# Spurious equilibria for a single phonon energy

## Statement

Carriers that scatter elastically and exchange one phonon energy $w=\hbar\omega$ with a lattice at temperature $T$ have the equilibria

$$
f(E)=h(E)\,e^{-E/k_BT},\qquad h(E+w)=h(E)\quad (E>0),
$$

for every bounded continuous $h$ of period $w$. The Maxwell distribution is the case of constant $h$.

A second phonon energy $w_2$ changes this as follows.

- If $w_2/w$ is irrational, $h$ must be constant.
- If $w/w_2=p/q$ in lowest terms, every bounded continuous $h$ of period $w/p=w_2/q$ remains.
- On a uniform energy grid where the two phonon energies span $n_1$ and $n_2$ cells, and which has at least $n_1+n_2$ cells, exactly $\gcd(n_1,n_2)$ independent equilibria remain.

## Premises and conventions

1. The system is homogeneous and field-free, and the carriers are nondegenerate: $\partial_t f=Qf$ with $Q$ linear. An equilibrium is a distribution with $Qf=0$.
2. The band is spherical and parabolic, starts at $E=0$ and is unbounded above. A state is labelled by its energy $E>0$ and direction $n$. The density of states is $g(E)=C\sqrt E$ with $C>0$.
3. The phonons are in equilibrium, with occupation $N=1/(e^{\beta w}-1)$ and $\beta=1/k_BT$.
4. The elastic coupling $K_0(E;n,n')=K_0(E;n',n)$ and the inelastic coupling $K(E;n,n')$ between $(E,n)$ and $(E+w,n')$ are positive, continuous and bounded.
5. Write $M(E)=e^{-\beta E}$ and $f=\varphi M$. The function $\varphi$ is bounded and continuous for $E>0$.

Let $\langle\cdot\rangle'$ be the average over $n'$, and $\langle\!\langle\cdot\rangle\!\rangle$ the average over both $n$ and $n'$. The collision operator is

$$
\begin{aligned}
Qf(E,n)={}&g(E)\big\langle K_0(E;n,n')\,[f(E,n')-f(E,n)]\big\rangle'\\
&+g(E+w)\big\langle K(E;n,n')\,[(N+1)f(E+w,n')-Nf(E,n)]\big\rangle'\\
&+g(E-w)\big\langle K(E-w;n',n)\,[Nf(E-w,n')-(N+1)f(E,n)]\big\rangle',
\end{aligned}
$$

where the last line is present for $E>w$ and absent otherwise. Emission carries the factor $N+1$ and absorption the factor $N$.

## Proof for one phonon energy

**Step 1: detailed balance.** The definition of $N$ gives $N+1=Ne^{\beta w}$. Substituting $f=\varphi M$ therefore yields

$$
\begin{aligned}
(N+1)f(E+w,n')-Nf(E,n)&=N\,M(E)\,[\varphi(E+w,n')-\varphi(E,n)],\\
Nf(E-w,n')-(N+1)f(E,n)&=(N+1)M(E)\,[\varphi(E-w,n')-\varphi(E,n)].
\end{aligned}
$$

**Step 2: every periodic $h$ is an equilibrium.** Put $\varphi(E,n)=h(E)$ with $h(E+w)=h(E)$. The elastic bracket vanishes because $\varphi$ does not depend on direction. Both inelastic brackets vanish because $h$ has the same value at energies that differ by $w$. Hence $Qf=0$ at every energy, whatever the couplings.

**Step 3: a symmetric form.** For a bounded continuous $\psi(E,n)$ define

$$
B(\psi,\varphi)=-\int_0^\infty g(E)\,\langle\psi\,Q(\varphi M)\rangle\,dE .
$$

The integral converges, since all factors except $g$ and $M$ are bounded and $M$ decays exponentially.

In the elastic part, exchange the names $n$ and $n'$ and take half the sum of the two expressions. The symmetry of $K_0$ gives

$$
-\langle\!\langle K_0\,\psi(n)[\varphi(n')-\varphi(n)]\rangle\!\rangle
=\tfrac12\langle\!\langle K_0\,[\psi(n')-\psi(n)][\varphi(n')-\varphi(n)]\rangle\!\rangle .
$$

In the last line of $Q$, replace $E$ by $E+w$ and exchange $n$ and $n'$. Its weight becomes $(N+1)M(E+w)=N\,M(E)$, the same as that of the middle line. With $\varphi=\varphi(E,n)$ and $\varphi_+=\varphi(E+w,n')$, and likewise for $\psi$, the two lines combine through

$$
-\psi(\varphi_+-\varphi)-\psi_+(\varphi-\varphi_+)=(\psi_+-\psi)(\varphi_+-\varphi).
$$

The result is

$$
\begin{aligned}
B(\psi,\varphi)={}&\frac12\int_0^\infty g(E)^2M(E)\,\langle\!\langle K_0[\psi(E,n')-\psi(E,n)][\varphi(E,n')-\varphi(E,n)]\rangle\!\rangle\,dE\\
&+N\int_0^\infty g(E)\,g(E+w)\,M(E)\,\langle\!\langle K(\psi_+-\psi)(\varphi_+-\varphi)\rangle\!\rangle\,dE .
\end{aligned}
$$

**Step 4: there are no other equilibria.** Let $Qf=0$ and choose $\psi=\varphi$. Then $B(\varphi,\varphi)=0$, while both integrals have nonnegative integrands. Each integrand is continuous with positive weight, so each squared difference vanishes everywhere:

$$
\varphi(E,n')=\varphi(E,n),\qquad \varphi(E+w,n')=\varphi(E,n).
$$

The first equation says that $\varphi$ is a function $h(E)$ of energy alone. The second then says that $h(E+w)=h(E)$. This completes the proof for one phonon energy.

**Consequence: conserved moments.** Choose $\psi=h$ with period $w$. All differences of $\psi$ in $B$ vanish, so $B(h,\varphi)=0$ for every $\varphi$, including those far from equilibrium. For a solution whose $\varphi$ and $\partial_t\varphi$ are bounded and continuous, uniformly in time on each finite time interval,

$$
\frac{d}{dt}\int_0^\infty g(E)\,h(E)\,\langle f\rangle\,dE=0 .
$$

Constant $h$ gives conservation of particle number. Each nonconstant $h$ gives a further moment of the initial distribution that collisions cannot change.

## Proof for two phonon energies

Add to $Q$ a second inelastic part of the same form, with energy $w_2$, its own equilibrium occupation and a positive, continuous, bounded coupling. Its contribution to $B(\varphi,\varphi)$ is another nonnegative integral. Steps 2 and 4 now give equilibrium if and only if $\varphi=h(E)$ with both periods $w$ and $w_2$ on $E>0$.

Extend $h$ to the whole line with period $w$. The extension also has period $w_2$: any point can be moved to positive energy by a multiple of $w$, where the second period holds. Define the Fourier coefficients

$$
c_m=\frac1w\int_0^w h(E)\,e^{-2\pi i mE/w}\,dE .
$$

The coefficients of $h(E+w_2)$ are $e^{2\pi i m w_2/w}c_m$. Since $h(E+w_2)=h(E)$,

$$
\left(e^{2\pi i m w_2/w}-1\right)c_m=0 .
$$

**Irrational ratio.** For $m\ne0$ the number $mw_2/w$ is not an integer, so the bracket is nonzero and $c_m=0$. A continuous periodic function is determined by its Fourier coefficients. Hence $h=c_0$, and the equilibria are the multiples of the Maxwell distribution.

**Rational ratio.** With $w/w_2=p/q$ in lowest terms, $mw_2/w=mq/p$ is an integer exactly when $p$ divides $m$. The surviving harmonics all have period $w/p$, so $h$ has this period. Conversely, a function of period $w/p=w_2/q$ has both periods $w$ and $w_2$, and is allowed.

## Equilibria on an energy grid

Take cells $i=0,\dots,J-1$ of width $\Delta$ with energies $E_i=(i+\tfrac12)\Delta$, weights $g_i>0$ and isotropic values $f_i=\varphi_i e^{-\beta E_i}$. Phonon $s$ has energy $n_s\Delta$, with $n_s$ a positive integer, occupation $N_s$ and coupling $\kappa_s>0$. Transitions that would leave the grid are omitted. By Step 1 the scheme reads

$$
g_iQ_i=\sum_s\left[c^{s}_{i}(\varphi_{i+n_s}-\varphi_i)+c^{s}_{i-n_s}(\varphi_{i-n_s}-\varphi_i)\right],
\qquad c^{s}_{i}=\kappa_sN_s\,g_i\,g_{i+n_s}e^{-\beta E_i},
$$

where terms with an index outside the grid are dropped. Multiplication by $\varphi_i$ and summation give

$$
\sum_i g_i\varphi_iQ_i=-\sum_s\sum_{i=0}^{J-1-n_s}c^{s}_{i}(\varphi_{i+n_s}-\varphi_i)^2 .
$$

Thus $Q_i=0$ for all $i$ if and only if $\varphi$ is equal in all coupled cells. The number of independent equilibria is the number of sets of cells that the couplings leave unconnected.

**One phonon, $J\ge n_1$.** The sets are the residue classes modulo $n_1$. There are $n_1$ independent equilibria.

**Two phonons, $J\ge n_1+n_2$.** From a cell $i\ge n_1+n_2$, steps of $-n_1$ lead into the window $0\le i<n_1+n_2$. Inside the window, move by $+n_1$ if $i<n_2$ and by $-n_2$ if $i\ge n_2$. Both moves stay in the window and are allowed couplings, and both equal $i\mapsto i+n_1$ modulo $n_1+n_2$. Repeating this map connects all window cells that are equal modulo

$$
\gcd(n_1,n_1+n_2)=\gcd(n_1,n_2).
$$

No coupling changes the residue modulo this number. There are therefore exactly $\gcd(n_1,n_2)$ independent equilibria, and the discrete Maxwell distribution is unique up to a factor precisely when $n_1$ and $n_2$ are coprime. For $n_1=4$, $n_2=6$ and $J=10$, two independent equilibria remain.

The grid can thus restore spurious equilibria: two incommensurate phonon energies rounded to $n_1\Delta$ and $n_2\Delta$ with a common divisor above 1 no longer select a single equilibrium.

## Numerical illustration: a silicon model with one optical phonon

Take the parabolic band above as a model of electrons in silicon, with one optical phonon of assumed energy $w=$ 63 meV and a lattice at $T=$ 300 K. Choose the periodic factor

$$
h(E)=1-a\sin\frac{2\pi E}{w}
$$

with an assumed amplitude $a=$ 0.8. Since $0<a<1$, the distribution $f=hM$ is positive, and by Step 2 it is an equilibrium.

How does this equilibrium differ from the Maxwell distribution? The figure shows $hM$ and $M$ against energy for $T=$ 300 K, $w=$ 63 meV and $a=$ 0.8, without normalization. On the logarithmic scale $hM$ swings below and above the straight Maxwell line, and the vertical distance between the two repeats with period $w$.

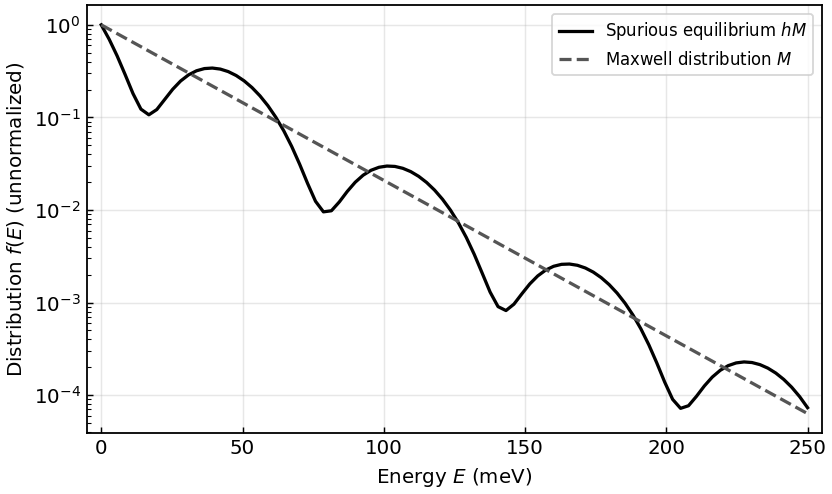

Its mean energy is $\bar E=\int gEf\,dE\big/\int gf\,dE$. Put $u=E/k_BT$ and $\eta=2\pi k_BT/w$. For $s>0$,

$$
\int_0^\infty u^{s-1}e^{-(1-i\eta)u}\,du=\Gamma(s)(1-i\eta)^{-s}
=\Gamma(s)(1+\eta^2)^{-s/2}e^{is\arctan\eta},
$$

with the principal branch of the power. The imaginary part gives

$$
\int_0^\infty u^{s-1}e^{-u}\sin(\eta u)\,du=\Gamma(s)S_s,\qquad
S_s=(1+\eta^2)^{-s/2}\sin(s\arctan\eta).
$$

The numerator of $\bar E$ needs $s=5/2$ and the denominator $s=3/2$. With $\Gamma(5/2)/\Gamma(3/2)=3/2$,

$$
\bar E=\frac32k_BT\,\frac{1-aS_{5/2}}{1-aS_{3/2}} .
$$

Define the carrier temperature by $T_e=2\bar E/(3k_B)$. The values are:

| Quantity | Value |
|---|---|
| $k_BT$ | 25.9 meV |
| $\eta$ | 2.58 |
| $S_{3/2}$ | 0.212 |
| $S_{5/2}$ | 0.0109 |
| Maxwell mean energy $\tfrac32k_BT$ | 38.8 meV |
| Mean energy $\bar E$ of the spurious equilibrium | 46.3 meV |
| Carrier temperature $T_e$ | 358 K |

Without any field, the model thus has a stationary carrier temperature of 358 K, above the lattice temperature of 300 K. Adding a second phonon of incommensurate energy removes this stationary state and leaves the Maxwell mean energy of 38.8 meV as the sole equilibrium value.